# Two wide strips: the edge correction counted twice

Two facing strips hold more charge than the parallel-plate formula gives, because the field spreads past their edges and reaches their outer faces. For strips of width $w$ and separation $d$ with $w\gg d$, the capacitance per unit length is

$$C'=\varepsilon\left[\frac{w}{d}+\frac{1}{\pi}\left(1+\ln\frac{2\pi w}{d}\right)\right].\tag{1}$$

The premises are these. The strips are ideal conductors of zero thickness, infinitely long, and lie at $y=\pm d/2$, $|x|\le w/2$. They are held at potentials $\pm V/2$ and carry charges $\pm C'V$ per unit length. A uniform dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills all space, and no other conductor is present. We use SI units and write $r=w/d$ and $c=C'/\varepsilon$, both pure numbers.

Our example is a pair of overlapping Cu power straps, 10 µm wide, with 1 µm of SiO₂ between them and an overlap length $L$ of 1 mm. We model them by the strips above, with an assumed relative permittivity of 4, and take $C=C'L$, which leaves out the two ends. The capacitances below belong to this model.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

**Step 1.** The parallel-plate part is $\varepsilon Lw/d$, or 354 fF.

**Step 2.** The edge term quoted in Eq. (1) is $(\varepsilon L/\pi)[1+\ln(2\pi r)]$, or 58.0 fF.

**Step 3.** A strap has a left edge and a right edge, so add the edge term once for each:

$$c_{\text{wrong}}=r+\frac{2}{\pi}\left[1+\ln(2\pi r)\right].\tag{2}$$

**Step 4.** The wrong answer is $C=$ 470 fF.

Two quick checks miss the mistake. The units are right, and $c_{\text{wrong}}/r\to1$ as $r\to\infty$, so the parallel-plate limit is recovered. A useful check has to examine the excess $c-r$ itself.

## The symptom: too much charge for the outer face

Ask how the excess changes when the width is doubled at fixed separation. Equation (2) says that $c-r$ rises by $(2/\pi)\ln2$, or 0.441. We can find this rise independently, without conformal mapping.

Seen from distances large compared with $d$, the pair is a single cut along $y=0$, with potential $+V/2$ on top and $-V/2$ underneath. The rest of that plane is at zero potential by symmetry. Above the cut, the solution of Laplace's equation is $V/2\pi$ times the angle that the cut subtends:

$$\phi=\frac{V}{2\pi}\left[\arctan\frac{w/2-x}{y}+\arctan\frac{w/2+x}{y}\right].$$

The charge density on the outer face of the upper strip is $-\varepsilon\,\partial\phi/\partial y$ at $y\to0^+$:

$$\sigma_{\text{out}}=\frac{\varepsilon V}{2\pi}\left[\frac{1}{w/2-x}+\frac{1}{w/2+x}\right].$$

There is one term for each edge. Integrate over the face, stopping a fixed distance $b$ short of each edge, with $d\ll b\ll w$:

$$Q'_{\text{out}}=\frac{\varepsilon V}{\pi}\ln\frac{w-b}{b}\simeq\frac{\varepsilon V}{\pi}\ln\frac{w}{b}.\tag{3}$$

Away from the edges, the inner face carries the uniform density $\varepsilon V/d$, which is already counted in the plate term. The zones within $b$ of an edge hold a charge that becomes independent of $w$ as the other edge recedes. The growth of the excess with width therefore comes from Eq. (3).

Doubling a large width thus raises $c-r$ by $(1/\pi)\ln2$, or 0.221, **with both edges included**. The attempt predicts twice the rise that the outer face supplies.

## The faulty line

Step 3 is at fault. Each edge contributes $1/2\pi$ to the coefficient of $\ln w$, so the coefficient $1/\pi$ in Eq. (1) is already the sum over the two edges. Multiplying it by two counts four edges on a strip that has two.

## The mended derivation

We use a map that contains both edges from the start, so that no factor has to be supplied afterwards.

**The map.** Let $t=u+iv$ with $0\le v\le\pi$, let $\lambda$ be a positive parameter, and define

$$z=x+iy=\frac{d}{\pi}\left[\lambda\sum_{n=-\infty}^{\infty}\tanh(t-2n\lambda)-t\right]+\frac{id}{2},\tag{4}$$

where the terms $n$ and $-n$ are summed together. Increasing $t$ by $2\lambda$ raises the sum by two, which cancels the change in $-t$. Hence $z$ has period $2\lambda$.

On $v=0$ we have $y=d/2$, and $x$ is an odd periodic function of $u$. It sweeps out and back between two extremes $\pm x_e$, tracing both faces of the upper strip. Since $\tanh$ has period $i\pi$, the line $v=\pi$ traces the same segment at $y=-d/2$.

One period contains a single simple pole, at $t=i\pi/2$. A segment traced out and back winds around no point, so by the argument principle $z$ takes each value off the strips once. One period therefore maps one-to-one onto the dielectric.

**The capacitance.** In the $t$ plane the potential is $\phi=V(1/2-v/\pi)$, that of an ideal plate capacitor of width $2\lambda$ and gap $\pi$. A conformal map preserves electric flux, so

$$c=\frac{2\lambda}{\pi}.$$

**The edges.** The terms $\pm n$ in Eq. (4) combine on $v=0$ to

$$\tanh(u-2n\lambda)+\tanh(u+2n\lambda)=\frac{2\sinh(2u)}{\cosh(2u)+\cosh(4n\lambda)}.$$

For $|u|\le\lambda$ their sum over $n\ge1$ is at most of order $e^{-2\lambda}$, and we drop it for wide strips, where $\lambda$ is large. This leaves $x=(d/\pi)(\lambda\tanh u-u)$. Its extremes lie at $\cosh^2u=\lambda$, one at positive $u$ for the right edge and one at negative $u$ for the left. Setting $x_e=w/2$ gives

$$\frac{w}{2}=\frac{d}{\pi}\left[\sqrt{\lambda(\lambda-1)}-\operatorname{arcosh}\sqrt{\lambda}\right],\qquad \lambda=\frac{\pi c}{2}.\tag{5}$$

**The wide limit.** For large $\lambda$,

$$\sqrt{\lambda(\lambda-1)}=\lambda-\frac{1}{2}+O(1/\lambda),\qquad \operatorname{arcosh}\sqrt{\lambda}=\frac{1}{2}\ln(4\lambda)+O(1/\lambda).$$

Up to terms of order $d/c$, Eq. (5) becomes

$$\frac{cd}{2}=\frac{w}{2}+\Delta,\qquad \Delta=\frac{d}{2\pi}\left[1+\ln(2\pi c)\right].\tag{6}$$

The length $cd$ is the width of an ideal plate capacitor with the same gap and capacitance. Equation (6) says that **each edge** adds $\Delta$ to the width, so that $cd=w+2\Delta$.

Because $c/r=1+O(\ln r/r)$, we may replace $c$ by $r$ inside the logarithm. The mended Step 3 reads

$$c=r+\underbrace{\frac{1+\ln(2\pi r)}{2\pi}}_{\text{left edge}}+\underbrace{\frac{1+\ln(2\pi r)}{2\pi}}_{\text{right edge}}+O\!\left(\frac{\ln r}{r}\right).\tag{7}$$

This is Eq. (1), with a remainder that vanishes as $w/d$ grows. Its coefficient of $\ln w$ agrees with the outer-face charge of Eq. (3).

## The size of the error

The table compares the excess $c-r$ from a numerical solution of Eq. (5) with the mended and the wrong formulas.

| $w/d$ | From Eq. (5) | Mended, Eq. (7) | Wrong, Eq. (2) |
|---|---|---|---|
| 5 | 1.491 | 1.416 | 2.831 |
| 10 | 1.681 | 1.636 | 3.273 |
| 20 | 1.883 | 1.857 | 3.714 |
| 100 | 2.376 | 2.369 | 4.738 |

Down the table the mended formula closes in on Eq. (5), while the wrong one moves away from it.

Counting the edge term twice in Step 3 doubles the slope of the excess $c-r$, plotted here against $w/d$ on a logarithmic axis. For each doubling of the width the wrong line rises by 0.441 and the mended line by 0.221, the rise that the outer-face charge of Eq. (3) requires. The numerical solution of Eq. (5) approaches the mended line from above and is already close to it for the power straps, at $w/d=$ 10.

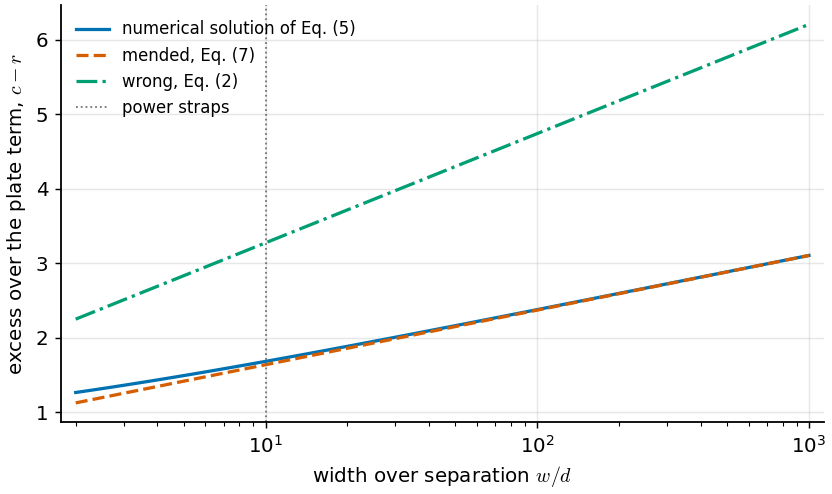

For the power straps, Eq. (7) widens the equivalent plate by 0.818 µm at each edge, whereas the attempt added 1.64 µm at each edge. The mended capacitance is **412 fF**, against the wrong 470 fF. The difference is one whole extra edge term, 58.0 fF, an overestimate of **14.1 %**.

Equation (5), without the expansion in $1/\lambda$, gives 414 fF. The mended value lies 0.39 % below it, so the double counting is more than thirty times the error of the wide-strip expansion.

At a given resistance, an $RC$ time computed from the wrong capacitance is also 14.1 % too long. If the overlap is counted as decoupling capacitance, the voltage drop $Q/C$ on drawing a given charge $Q$ from it comes out 12.3 % too small.